# Casimir eigenvalues without a sharp spin

## Where the assumption enters

On an irreducible representation of highest weight $\Lambda$, the quadratic Casimir operator $G$ is proportional to $(\Lambda,\Lambda+2\rho)$, where $2\rho$ is the sum of the positive roots. Normalise $G$ to 1 on the adjoint representation.

For SO($2l+1$), $\Lambda=W=(w_1\dots w_l)$ on orthonormal axes and $2\rho_i=2l+1-2i$. For $G_2$, $\Lambda=U=(u_1u_2)$ on unit axes at $60^\circ$ and $\rho=(2,1)$. Hence

$$G(\mathrm{SO}(2l+1))=\sum_{i=1}^{l}\frac{w_i(w_i+2l+1-2i)}{2(2l-1)},$$

$$G(G_2)=\frac{u_1^2+u_1u_2+u_2^2+5u_1+4u_2}{12}.$$

The d shell has SO(5); the f shell has $\mathrm{SO}(7)\supset G_2$. For seniority $v$ and spin $S$, the Young diagram of $W$ has columns of length $v/2\pm S$, any length above $l$ being replaced by $2l+1$ minus it.

Schur's lemma extends the highest-weight value to states within one representation. Since $W$ depends on $S$, assigning this value to a level **assumes a sharp spin**. Spin–orbit coupling does not conserve $S$.

## Unmixed values

Treat Er³⁺ $4f^{11}$ as three holes. For $v=3$, quartets have $W=(111)$ and doublets $W=(210)$. The branchings to $G_2$ are

$$(111)\to(00)+(10)+(20),\qquad(210)\to(11)+(20)+(21).$$

The largest $L$ in $U$ is $3u_1+2u_2$, which fixes these labels:

| Term | $W$ | $U$ | $L(L+1)$ | $G(\mathrm{SO}(7))$ | $G(G_2)$ |
|---|---|---|---|---|---|
| $^4I$ | (111) | (20) | 42 | 6/5 | 7/6 |
| $^2K$ | (210) | (21) | 56 | 9/5 | 7/4 |

Each term occurs once, so the Coulomb interaction leaves its labels sharp.

## First correction

Stay within $4f^{11}$ and add $V=-\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$, summed over holes, with $\zeta>0$ and $\hbar=1$. Write determinants by $m_l$, with superscripts for $m_s=\pm\tfrac12$. The $M_J=15/2$ state of $^4I_{15/2}$ is $|I\rangle=\{3^+2^+1^+\}$.

Using $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$ and $l_+|m\rangle=\sqrt{12-m(m+1)}\,|m+1\rangle$,

$$V|I\rangle=-3\zeta|I\rangle-2\zeta|K\rangle,$$

$$|K\rangle=\frac{\sqrt6\,\{3^+3^-1^+\}+\sqrt{10}\,\{3^+2^+2^-\}}{4}.$$

The state $|K\rangle$ has $M_L=7$, $M_S=\tfrac12$ and is annihilated by $L_+$ and $S_+$, so it is $^2K_{15/2}$. Its diagonal element is

$$\langle K|V|K\rangle=-\zeta\left(\tfrac{6}{16}\cdot\tfrac12+\tfrac{10}{16}\cdot\tfrac32\right)=-\tfrac98\zeta.$$

Let $\Delta>0$ be the Coulomb energy of $^2K$ above $^4I$. Keep the diagonal elements of $V$ in the unperturbed energies, so the gap is $D=\Delta+15\zeta/8$. Take the off-diagonal elements as small against the gaps. To first order in them,

$$|\psi\rangle=|I\rangle+\frac{2\zeta}{D}|K\rangle .$$

Both Casimir operators commute with the spin, so $\langle K|G|I\rangle=0$. Normalising $|\psi\rangle$ gives, to second order,

$$\boxed{\langle G\rangle=G_I+p\,(G_K-G_I),\qquad p=\frac{4\zeta^2}{D^2}.}$$

The shifts are $3p/5$ for SO(7) and $7p/12$ for $G_2$, each a fraction $p/2$ of the unmixed value. Likewise $\langle L(L+1)\rangle$ rises by $14p$.

To first order in the Trees operator $\alpha L(L+1)+\beta G(G_2)+\gamma G(\mathrm{SO}(7))$, its contribution to the level is $E_T+\delta E_T$, with

$$E_T=42\alpha+\tfrac76\beta+\tfrac65\gamma,\qquad\delta E_T=p\left(14\alpha+\tfrac7{12}\beta+\tfrac35\gamma\right).$$

## Size in a model Er³⁺ ion

Assume these model parameters, with energies in wavenumbers: $\Delta$ = 22000 cm⁻¹, $\zeta$ = 2400 cm⁻¹, $\alpha$ = 20 cm⁻¹, $\beta$ = −600 cm⁻¹ and $\gamma$ = 1800 cm⁻¹.

Then $D$ = 26500 cm⁻¹ and the doublet weight is $p$ = 0.0328.

| Quantity | Sharp spin | Correction |
|---|---|---|
| $G(\mathrm{SO}(7))$ | 1.20 | +0.0197 |
| $G(G_2)$ | 1.17 | +0.0191 |
| Trees energy (cm⁻¹) | 2300 | +33.1 |

In this model, spin–orbit mixing raises both Casimir expectation values of $^4I_{15/2}$ by 1.64% and its Trees energy by 1.44%.

The spin–orbit parameter $\zeta$ is varied in the plot of these relative shifts, with $\Delta$ = 22000 cm⁻¹ and the Trees parameters $\alpha$, $\beta$, $\gamma$ held at their model values; the vertical line marks $\zeta$ = 2400 cm⁻¹. The two Casimir operators share the curve $p/2$, which starts as $\zeta^2$ and then grows less than quadratically because the gap $D$ widens with $\zeta$. The relative shift of the Trees energy is also proportional to $p$ and stays at 0.88 times that curve.

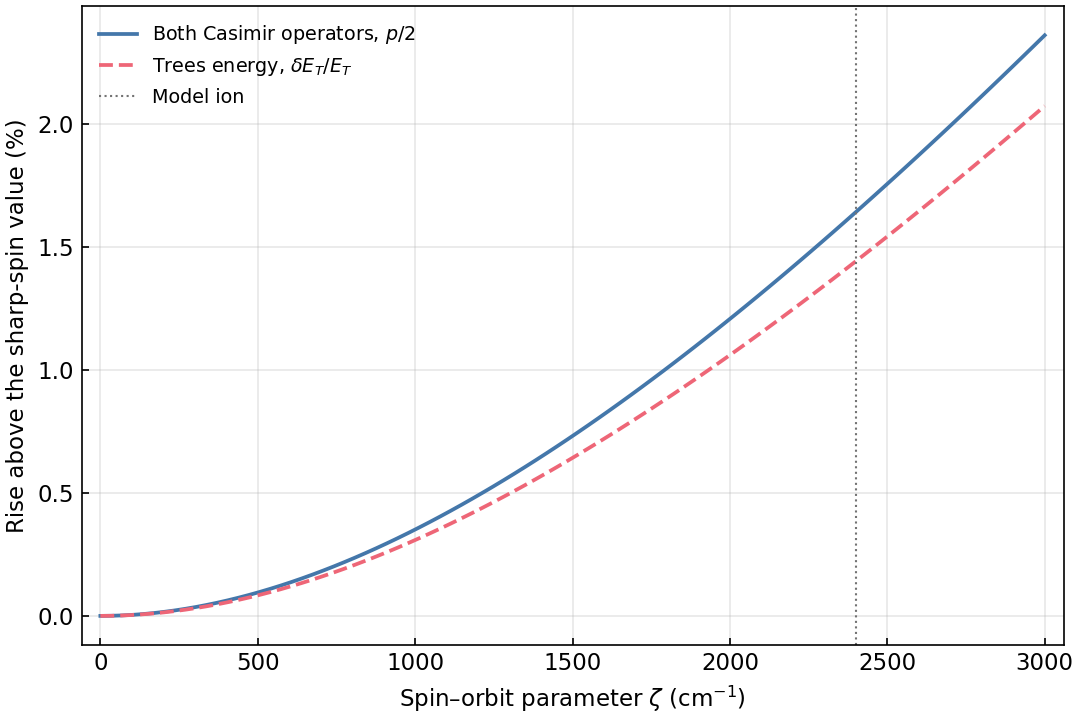

